# Melting a buried layer under a solid cap: when does the layer peak?

## Premises and notation

I want the depths at which a buried layer can start to melt while the surface above it stays solid. The stack is a model of the kind "GaSb layer under a GaAs cap". Its thermal parameters are assumed, so the numbers below belong to the model.

- Depth $z$ runs into the solid from the surface at $z=0$. The stack starts at the uniform temperature $T_0=$ 300 K.
- A constant flux $F$ enters at $z=0$ for $0<t<t_p$, with $t_p=$ 50 ns. Before and after, no heat crosses the surface.
- Cap, layer and substrate share one constant conductivity $K$ and one constant diffusivity, assumed to be $D=$ 0.1 cm²/s. The substrate is semi-infinite and the interfaces have no thermal resistance.
- I take the limit of vanishing layer thickness. The latent heat of the layer per unit area then vanishes too, and the layer has the temperature of the host at its depth.
- The assumed melting points are $T_s=$ 1500 K for the cap and $T_b=$ 1000 K for the layer.

The data enter through the melting ratio

$$r=\frac{T_b-T_0}{T_s-T_0},$$

which is 0.583 here. The test case is a layer at $z=$ 400 nm.

Heat $F\,dt'$ per area, released at the surface a time $s$ earlier, raises the temperature at depth $z$ by

$$\frac{F\,dt'}{K}\sqrt{\frac{D}{\pi s}}\;e^{-z^2/4Ds}.$$

Summing over a flux that has been on for a time $t$ gives the rise

$$\theta_{\rm on}(z,t)=\frac{2F\sqrt{Dt}}{K}\,\mathrm{ierfc}\!\left(\frac{z}{2\sqrt{Dt}}\right),\qquad \mathrm{ierfc}(x)=\frac{e^{-x^2}}{\sqrt\pi}-x\,\mathrm{erfc}(x).$$

I scale depth and time as

$$\zeta=\frac{z}{2\sqrt{Dt_p}},\qquad \tau=\frac{t}{t_p},$$

and divide the rise by the surface rise at the end of the pulse, $\theta_m=2F\sqrt{Dt_p/\pi}/K$. This leaves

$$\Phi(\zeta,\tau)=\frac{\theta_{\rm on}}{\theta_m}=\sqrt\tau\,e^{-\zeta^2/\tau}-\sqrt\pi\,\zeta\,\mathrm{erfc}\!\left(\frac{\zeta}{\sqrt\tau}\right).$$

The length unit $2\sqrt{Dt_p}$ is 1410 nm.

## Wrong attempt

**This attempt is wrong, and so is the depth limit it reaches.**

1. The surface is hottest at $t_p$, so it stays solid if $\theta_m<T_s-T_0$.
2. The heating stops at $t_p$, so the buried layer is also hottest at $t_p$.
3. Its greatest rise is therefore $\theta_m\Phi(\zeta,1)$, and melting under a solid surface requires
$$\sqrt\pi\,\mathrm{ierfc}\!\left(\frac{z}{2\sqrt{Dt_p}}\right)>r.$$
4. Equality at $\zeta_w=$ 0.278 gives the wrong limit $z_w=$ 393 nm.

The attempt concludes that the layer at 400 nm cannot melt without the surface melting first.

## Symptom

I set the flux to its limiting value, at which the surface just touches $T_s$ at $t_p$. The test layer is then at 993.1 K when the pulse ends, which is 6.9 K short of $T_b$.

Differentiating $\Phi$ gives

$$\frac{\partial\Phi}{\partial\tau}=\frac{e^{-\zeta^2/\tau}}{2\sqrt\tau}.$$

At the end of the pulse the layer therefore warms at the rate

$$\frac{T_s-T_0}{2t_p}\,e^{-\zeta^2},$$

which is 11.1 K/ns.

Switching off the flux does not stop the rise at once. It amounts to adding a flux $-F$ from $t_p$ onward, whose contribution to the scaled rate at depth is

$$-\frac{e^{-\zeta^2/(\tau-1)}}{2\sqrt{\tau-1}}.$$

For every $\zeta>0$ this tends to zero as $\tau\to1^+$, so the warming rate is continuous through the end of the pulse. The buried layer therefore goes on warming after $t_p$.

## The faulty line

The fault is in line 2. The end of the heating fixes the time of the peak at $z=0$, but not at $z>0$.

The inequality in line 3 is the correct condition for the layer to pass $T_b$ before the surface reaches $T_s$, when the surface reaches $T_s$ exactly at $t_p$. For a pulse that ends just short of surface melting, it is sufficient but not necessary, because the layer can also pass $T_b$ after $t_p$.

## Mended derivation

**Temperature after the pulse.** For $\tau>1$ the scaled rise is

$$g(\zeta,\tau)=\Phi(\zeta,\tau)-\Phi(\zeta,\tau-1).$$

**The cap stays solid.** At the surface $g(0,\tau)=\sqrt\tau-\sqrt{\tau-1}<1$, so the surface does peak at $t_p$. Since $\partial\Phi/\partial\zeta=-\sqrt\pi\,\mathrm{erfc}(\zeta/\sqrt\tau)$, the temperature falls with depth during the pulse. After it,

$$\frac{\partial g}{\partial\zeta}=-\sqrt\pi\left[\mathrm{erfc}\!\left(\frac{\zeta}{\sqrt\tau}\right)-\mathrm{erfc}\!\left(\frac{\zeta}{\sqrt{\tau-1}}\right)\right]<0\qquad(\zeta>0).$$

The surface is thus the hottest point of the cap at every time, and $\theta_m<T_s-T_0$ keeps the whole cap solid.

**Time of the buried peak.** Setting $\partial g/\partial\tau=0$ gives

$$\frac{e^{-\zeta^2/\tau}}{\sqrt\tau}=\frac{e^{-\zeta^2/(\tau-1)}}{\sqrt{\tau-1}}.$$

Taking logarithms and solving for the depth,

$$\boxed{\;\zeta^2=\frac{\tau(\tau-1)}{2}\,\ln\frac{\tau}{\tau-1}\;}$$

The derivative of $\tau(\tau-1)\ln[\tau/(\tau-1)]$ is $(2\tau-1)\ln[\tau/(\tau-1)]-1$. With $\ln[\tau/(\tau-1)]=2\,\mathrm{artanh}[1/(2\tau-1)]>2/(2\tau-1)$, this derivative exceeds 1. The right side of the boxed equation therefore climbs steadily from 0 at $\tau\to1^+$ without bound, and each depth has one peak time $\tau_p(\zeta)>1$. The layer warms before it and cools after it.

**Height of the buried peak.** I put the peak condition into $g$. The two exponential terms combine to

$$\sqrt\tau\,e^{-\zeta^2/\tau}-\sqrt{\tau-1}\,e^{-\zeta^2/(\tau-1)}=\frac{e^{-\zeta^2/\tau}}{\sqrt\tau},$$

so the peak rise in units of $\theta_m$ is

$$G(\zeta)=\frac{e^{-\zeta^2/\tau}}{\sqrt\tau}-\sqrt\pi\,\zeta\left[\mathrm{erf}\!\left(\frac{\zeta}{\sqrt{\tau-1}}\right)-\mathrm{erf}\!\left(\frac{\zeta}{\sqrt\tau}\right)\right],\qquad \tau=\tau_p(\zeta).$$

**Depth window.** The layer reaches $T_b$ if $\theta_mG(\zeta)\ge T_b-T_0$, and the surface stays solid if $\theta_m<T_s-T_0$. A flux that meets both conditions exists if and only if

$$\boxed{\;G\!\left(\frac{z}{2\sqrt{Dt_p}}\right)>r\;}$$

Because $g$ falls with $\zeta$ at every fixed $\tau>1$, its maximum over time falls too. $G$ tends to 1 as $\zeta\to0$. It tends to 0 at great depth, where $\tau_p\to\infty$ and $G\le\sqrt{\tau_p}-\sqrt{\tau_p-1}$. For $0<r<1$ the window is therefore $0<z<z_c$, with one limit $z_c=2\sqrt{Dt_p}\,\zeta_c$ fixed by $G(\zeta_c)=r$.

## Size of the error

For the model stack the root is $\zeta_c=$ 0.291, so

$$z_c=2\sqrt{Dt_p}\,\zeta_c$$

is 412 nm. The wrong limit was 393 nm. The slip cuts 18.1 nm off the window, or 4.4 % of its true width.

The test layer at 400 nm lies between the two limits, so the verdict on it is reversed. At the limiting flux I find:

| Event at the test layer | Time after the end of the pulse (ns) | Layer temperature (K) |
|---|---|---|
| Pulse ends | 0 | 993.1 |
| Layer passes $T_b$ | 0.62 | 1000 |
| Layer peaks | 2.50 | 1011 |

Let $F_s$ be the flux at which the surface just touches $T_s$. The layer melts under a solid surface for

$$\frac{r}{G(\zeta)}\le\frac{F}{F_s}<1.$$

At the test depth the lower bound is 0.985. The usable flux interval is thus 1.5 % of $F_s$, where the wrong attempt found none.

The relative error depends on the stack through $r$ alone, since both limits carry the same factor $2\sqrt{Dt_p}$. I compare the stack with three chosen ratios:

| $r$ | Wrong $\zeta_w$ | Correct $\zeta_c$ | Width lost (%) |
|---|---|---|---|
| 0.8 | 0.121 | 0.122 | 1.1 |
| 0.583 (stack) | 0.278 | 0.291 | 4.4 |
| 0.4 | 0.448 | 0.506 | 11 |
| 0.2 | 0.723 | 1.07 | 32 |

The loss grows down the table, and the limit $r\to0$ shows why. At great depth the peak equation gives $\zeta^2/\tau\to1/2$, which means $t\to z^2/2D$. The pulse then acts as a single release of heat, and

$$G(\zeta)\to\frac{e^{-1/2}}{2\sqrt2\,\zeta},\qquad \zeta_c\to\frac{e^{-1/2}}{2\sqrt2\,r}.$$

The wrong criterion has $\Phi(\zeta,1)\le e^{-\zeta^2}$, so its limit obeys $\zeta_w\le\sqrt{\ln(1/r)}$. The ratio $\zeta_c/\zeta_w$ therefore grows without bound as $r\to0$: the lower the melting point of the layer lies towards $T_0$, the larger the share of the window that opens after the pulse has ended.

The correct limit $\zeta_c$ lies deeper than the wrong limit $\zeta_w$ at every melting ratio plotted, and the gap between them widens as $r$ falls. Both depths are in units of $2\sqrt{Dt_p}$, so the curves hold for any $D$ and $t_p$; the vertical line marks the model stack at $r=$ 0.583. A layer between the two curves can melt under a solid surface, but only after the pulse has ended.

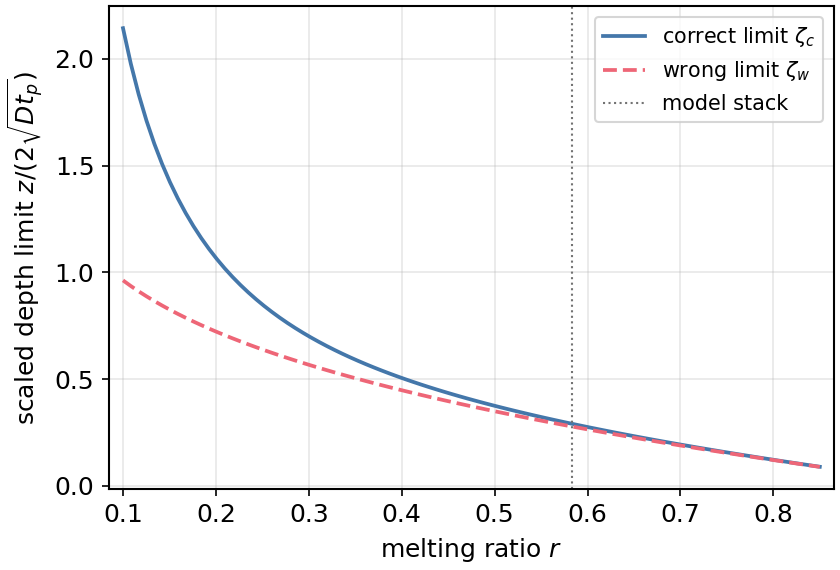

